Dear colleague,

Under premises that I list in Problem 6, a Gunn diode in a cavity is modelled by the van der Pol equation

x″ + x = ε(1 − x²)x′.   (1)

Here x is a scaled voltage, t is time in units of the inverse angular frequency of the undamped mode, and a prime means d/dt. The constant ε is positive and small. By O(εⁿ) I mean a quantity whose magnitude is at most a constant times εⁿ for all sufficiently small ε, with the initial amplitude held fixed. The seven problems below lead from (1) to the amplitude, rise time and frequency of the oscillation.

Problem 1. Expand the solution as x = x₀ + εx₁ + … and find the term of x₁ that grows with time.

Solution. At order zero, x₀″ + x₀ = 0, so x₀ = R₀ cos θ with θ = t + φ₀ and R₀ > 0. At first order,

x₁″ + x₁ = (1 − x₀²)x₀′ = −R₀ sin θ + R₀³ cos²θ sin θ.

Use cos²θ sin θ = (sin θ + sin 3θ)/4 and define

F(R) = (R/2)(1 − R²/4).   (2)

The first-order equation becomes

x₁″ + x₁ = −2F(R₀) sin θ + (R₀³/4) sin 3θ.

The operator d²/dt² + 1 turns t cos θ into −2 sin θ, and it turns sin 3θ into −8 sin 3θ. A homogeneous solution added to x₁ amounts to an O(ε) change of R₀ and φ₀, so I absorb it into those constants. At fixed t we then have

x = R₀ cos θ + ε[tF(R₀) cos θ − (R₀³/32) sin 3θ] + O(ε²).   (3)

The term proportional to t is called secular. It comes from the part of the forcing that is resonant with the free oscillation. Unless F(R₀) = 0, it is of the same order as the leading term when t is of order 1/ε, so the truncated series is no longer ordered in powers of ε at such times.

Problem 2. Absorb the secular term into a time-dependent amplitude, and find the renormalisation group equation that this amplitude obeys.

Solution. Introduce an arbitrary reference time τ and write t = (t − τ) + τ in the secular term. Trade the constants R₀ and φ₀ for renormalised ones, R(τ) and φ(τ), through

R₀ = R − ετF(R) + O(ε²),   φ₀ = φ + O(ε²).

When you insert these into (3), the leading term supplies −ετF(R) cos θ, which cancels the part of the secular term proportional to τ. The phase needs no first-order correction, because (3) contains no term t sin θ. With θ now equal to t + φ,

x = R cos θ + ε[(t − τ)F(R) cos θ − (R³/32) sin 3θ] + O(ε²).   (4)

The solution cannot depend on the reference time, so its total derivative with respect to τ at fixed t vanishes. The derivatives of R and φ are O(ε), and their action on the square bracket contributes at order ε². What remains is

[dR/dτ − εF(R)] cos θ − R (dφ/dτ) sin θ = O(ε²).

Since cos θ and sin θ are independent functions of t, both coefficients vanish at first order. Now choose τ = t, which removes the secular term from (4). To first order in ε the amplitude and phase obey

dR/dt = (ε/2)R(1 − R²/4),   dφ/dt = 0,   (5)

and the leading approximation is x ≈ R(t) cos(t + φ). The Taylor series of the solution of (5) begins with R₀ + εtF(R₀). The secular term in (3) is therefore the first term in the expansion of a slow change of amplitude.

Problem 3. The expansions above were made at fixed t and τ. Derive (5) again by averaging, and prove that its error is O(ε) throughout 0 ≤ t ≤ T/ε for any fixed T.

Solution. Introduce polar coordinates in the phase plane,

x = r cos ψ,   x′ = −r sin ψ,   ψ = t + χ.

From here on, R₀ and φ₀ denote the initial values r(0) and χ(0); by (3) they differ by O(ε) from the constants of Problem 1. The origin is an equilibrium, so by uniqueness of solutions r stays positive.

Differentiating r² = x² + x′² and using (1) gives rr′ = ε(1 − x²)x′². Requiring the derivative of r cos ψ to equal −r sin ψ gives r′ cos ψ = rχ′ sin ψ. Equation (1) is thus equivalent to

r′ = εp,   χ′ = εq,

p = r sin²ψ (1 − r² cos²ψ) = F(r) − (r/2) cos 2ψ + (r³/8) cos 4ψ,

q = sin ψ cos ψ (1 − r² cos²ψ) = (1/2 − r²/4) sin 2ψ − (r²/8) sin 4ψ.

Averaged over ψ at fixed r, p gives F(r) and q gives zero. Replacing p and q by their averages reproduces (5).

To bound the error, first confine both amplitudes. Since p ≤ r and F(R) ≤ R/2, both r and R lie between 0 and M = R₀ exp(T) for 0 ≤ t ≤ T/ε. Next define the periodic functions

u = −(r/4) sin 2ψ + (r³/32) sin 4ψ,

v = −(1/4 − r²/8) cos 2ψ + (r²/32) cos 4ψ,

which satisfy ∂u/∂ψ = p − F and ∂v/∂ψ = q. With ψ′ = 1 + εq, the chain rule gives

(r − εu)′ = εF(r) − ε²(p ∂u/∂r + q ∂u/∂ψ),   (6)

(χ − εv)′ = −ε²(p ∂v/∂r + q ∂v/∂ψ).   (7)

All functions on the right are polynomials in r and periodic in ψ, so they are bounded for 0 ≤ r ≤ M. Let A bound |u|, let B bound the magnitude of the last bracket in (6), and let K bound |dF/dr|. None of these bounds depends on ε. Integrate (6) from 0 to t and subtract the integral of (5), taking R(0) = R₀. The difference D = |r − R| obeys

D(t) ≤ ε(2A + BT) + εK ∫₀ᵗ D(t₁) dt₁.

Gronwall's inequality states that a continuous function with D(t) ≤ α + β ∫₀ᵗ D(t₁) dt₁, for non-negative constants α and β, satisfies D(t) ≤ α exp(βt). Hence

|r − R| ≤ ε(2A + BT) exp(KT).

Integrating (7) over a time of at most T/ε likewise gives χ − φ₀ = O(ε). Together these estimates prove

x(t) = R(t) cos(t + φ₀) + O(ε)   for 0 ≤ t ≤ T/ε.   (8)

The constant in the error term depends on R₀ and T.

Problem 4. Solve the amplitude equation, and find the time that the envelope takes to rise from one tenth to nine tenths of its final value.

Solution. The substitution w = 4/R² makes (5) linear:

w′ = −8R′/R³ = −ε(w − 1).

Thus w − 1 decays as exp(−εt), and

R(t) = 2/√[1 + (4/R₀² − 1) exp(−εt)].   (9)

For every R₀ > 0 the envelope tends to 2, monotonically from below if R₀ < 2 and from above if R₀ > 2. The slope dF/dR equals 1/2 at R = 0 and −1 at R = 2. A small oscillation therefore grows as exp(εt/2), while a small deviation from the final amplitude decays as exp(−εt).

Let y = R/2 be the fraction of the final amplitude, so that w = 1/y². The time Δt needed to pass from y₁ to y₂ follows from the decay of w − 1:

εΔt = ln[(1/y₁² − 1)/(1/y₂² − 1)].   (10)

For y₁ = 1/10 and y₂ = 9/10 the right side is a pure number, which I call Λ; its value is Λ = 6.045. The rise takes the time Λ/ε, so it lies within the range of (8) with T = Λ.

Two envelopes (9), plotted against εt, approach the same final value 2, one from above with R₀ = 3 and one from below with R₀ = 1/5. The lower one starts at one tenth of the final value and crosses nine tenths at εt = Λ. The straight line R₀ + εtF(R₀), which the truncated series (3) gives for R₀ = 1/5, follows it only while εt is small and never saturates.

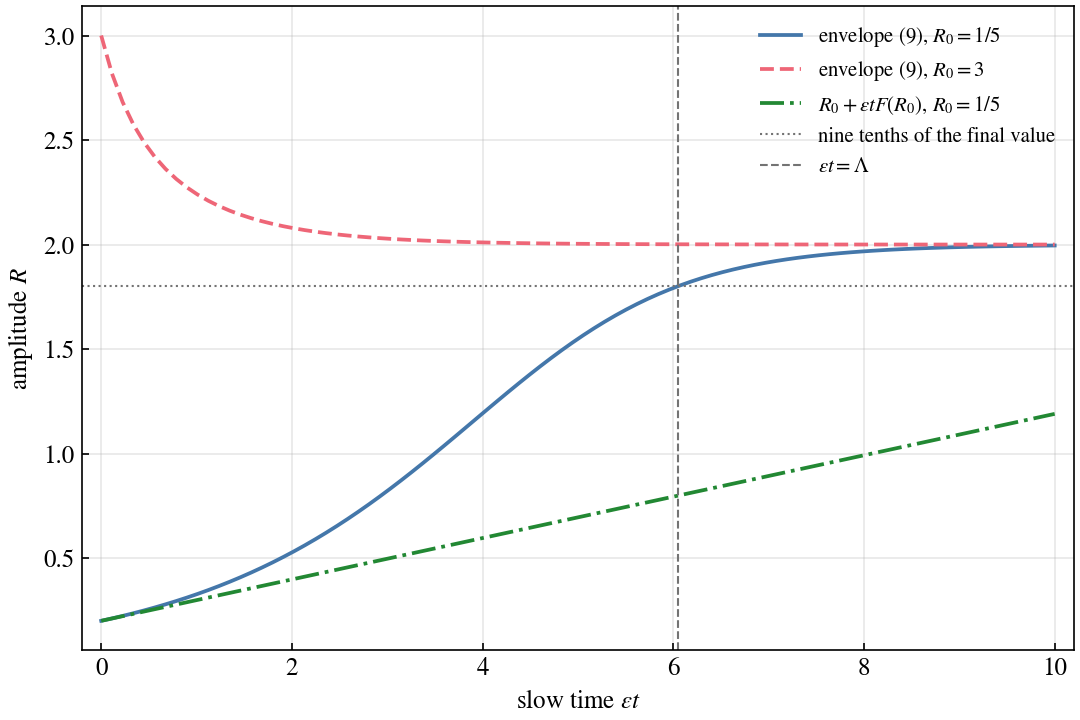

Problem 5. Show that (1) has an attracting periodic orbit near r = 2, and find its angular frequency ω through order ε².

Solution. For small ε and bounded r the angle ψ increases steadily, and dr/dψ = εp/(1 + εq). One full turn maps r to

r + 2πεF(r) + O(ε²).

The displacement divided by ε is analytic in r and ε, and at ε = 0 it has a simple zero at r = 2. By the implicit function theorem the map has a unique fixed point near 2, analytic in ε. The slope of the map there is 1 − 2πε + O(ε²), which lies between 0 and 1 for small positive ε. The corresponding periodic orbit attracts its neighbours, and it is the limit cycle we want.

Because the orbit and its period are analytic in ε, we may use the Poincaré–Lindstedt expansion. Put s = ωt and x = X(s), with X of period 2π:

ω² d²X/ds² + X = εω (d/ds)(X − X³/3).

Expand ω = 1 + εω₁ + ε²ω₂ + … and X = X₀ + εX₁ + ε²X₂ + …, and choose the origin of s so that X has no sin s component. Then X₀ = a cos s with a > 0, and at first order

d²X₁/ds² + X₁ = 2ω₁a cos s − 2F(a) sin s + (a³/4) sin 3s.

A periodic X₁ requires the resonant terms in cos s and sin s to vanish. This gives ω₁ = 0 and a = 2, and leaves

X₁ = b cos s − (1/4) sin 3s,

with b still free. At second order,

d²X₂/ds² + X₂ = 4ω₂ cos s + (d/ds)[(1 − X₀²)X₁].

Since 1 − X₀² = −1 − 2 cos 2s, the product in the bracket is

(1 − X₀²)X₁ = −2b cos s − b cos 3s + (1/4)(sin s + sin 3s + sin 5s).

The second-order forcing is therefore

(4ω₂ + 1/4) cos s + 2b sin s + 3b sin 3s + (3/4) cos 3s + (5/4) cos 5s.

Its resonant terms vanish for b = 0 and ω₂ = −1/16. Reversing the signs of both ε and t leaves (1) unchanged and preserves the period, so ω is even in ε. The limit cycle is

x = 2 cos ωt − (ε/4) sin 3ωt + O(ε²),   ω = 1 − ε²/16 + O(ε⁴).   (11)

The ratio of the third harmonic to the fundamental is h = ε/8 to leading order.

You can check the coefficient 1/16 by a second route. Multiply (1) by x and integrate over a period. The right side is a total derivative and drops out, and integration by parts gives ∮x′² dt = ∮x² dt. Integrating (1) itself shows that x has zero mean. If aₙ is the amplitude of the nth harmonic, Parseval's theorem then gives

ω² Σ n²aₙ² = Σ aₙ².

By (11), all harmonics other than the first and third are O(ε²). Hence ω² = (1 + h²)/(1 + 9h²) + O(ε⁴), or

ω = 1 − 4h² + O(ε⁴).   (12)

With h = ε/8 this agrees with (11). The frequency shift accumulates a phase lag of ε²t/16 to leading order. For t ≤ T/ε the lag is O(ε), as (8) requires; for t of order 1/ε² it is of order one, and the shifted frequency must be kept in the phase.

Problem 6. Reduce a model of a GaAs Gunn diode in a cavity to (1), and calculate its voltage amplitude, power, rise time and frequency.

Solution. I represent one cavity mode by an inductance L, a capacitance C_c and a load conductance G, all in parallel with the diode. The load accounts for all losses of the mode. Let V be the deviation of the diode voltage from a fixed bias. I assume that the deviation of the conduction current follows V instantaneously according to

i(V) = −gV + kV³,

with positive constants g and k. The diode also contributes the parallel-plate capacitance C_d = κε₀S/d. Here S is its area, d its thickness, ε₀ the vacuum permittivity and κ the static dielectric constant of GaAs, which the model takes as independent of frequency. The total capacitance is C = C_c + C_d.

Write t_lab for laboratory time and J for the current in the inductance. Kirchhoff's laws give

C dV/dt_lab + (G − g)V + kV³ + J = 0,   L dJ/dt_lab = V.   (13)

Differentiate the first equation and eliminate J:

C d²V/dt_lab² + (G − g + 3kV²) dV/dt_lab + V/L = 0.

For g > G, set t = ω₀t_lab and V = V_s x, where

ω₀ = 2πν₀ = 1/√(LC),   V_s = √[(g − G)/(3k)].

Division by Cω₀²V_s yields (1) with

ε = (g − G)/(ω₀C).   (14)

To leading order in ε, the final voltage amplitude V₁, the mean power P in the load and the rise time t_r of Problem 4 are

V₁ = 2V_s,   P = GV₁²/2 = 2G(g − G)/(3k),   t_r = ΛC/(g − G).   (15)

By (9), an oscillation that starts with amplitude V_in has the envelope

V₁/√[1 + (V₁²/V_in² − 1) exp(−(g − G)t_lab/C)].

By (11), the final frequency differs from ν₀ by δν = −ν₀ε²/16, again to leading order.

Take a diode of thickness 10 μm with a square cross-section of side 100 μm, and tune L so that ν₀ = 10 GHz. The compiled value of the dielectric constant is κ = 12.87 at 300 K (Rakita 2019). The assumed parameters are C_c = 2 pF, g = 20 mS, k = 2 mA/V³ and G = 10 mS, so the results that follow belong to this model.

The diode capacitance is 0.114 pF, the total is C = 2.11 pF, and the inductance is 0.120 nH. Equation (14) gives ε = 0.0753. The voltage settles at V₁ = 2.58 V and delivers P = 33.3 mW to the load. Its envelope rises in t_r = 1.28 ns, which is 12.8 periods of the mode. A small disturbance of the final amplitude decays with the time constant C/(g − G) = 0.211 ns.

The third harmonic has the relative amplitude h = 0.00941, so its power in the load lies 40.5 dB below that of the fundamental. The oscillation frequency lies 3.54 MHz below ν₀.

Problem 7. Find how the model responds to a change of load, and obtain relations among observable quantities that contain none of g, k, G and C.

Solution. By (13), the stored energy E = CV²/2 + LJ²/2 changes at the rate

dE/dt_lab = (g − G)V² − kV⁴.

For G ≥ g the energy decreases whenever V is nonzero, so no periodic oscillation exists. Below this threshold, the power in (15) is proportional to G(g − G). It peaks at G = g/2 with the value g²/(6k), and the load of Problem 6 is this optimum. As G approaches g from below, V₁ vanishes as √(g − G), the rise time grows as 1/(g − G), and the frequency shift vanishes as (g − G)².

With a second assumed load of G = 15 mS and the other parameters unchanged, ε falls to 0.0376. The amplitude is then 1.83 V, the power 25 mW and the rise time 2.56 ns, and the frequency lies 0.886 MHz below ν₀.

Finally, (14) and (15) combine to give ε = Λ/(2πν₀t_r). Inserting this into h = ε/8 and δν = −ν₀ε²/16 gives

h = Λ/(16πν₀t_r),   δν = −Λ²/(64π²ν₀t_r²) = −4ν₀h².

These relations hold to leading order in ε for a single mode, a constant capacitance and the instantaneous current law i(V) = −gV + kV³, with no quadratic term. Under those premises, your reading of the rise time at a known ν₀ fixes both the strength of the third harmonic and the downward shift of the frequency.

Yours,
a colleague in theory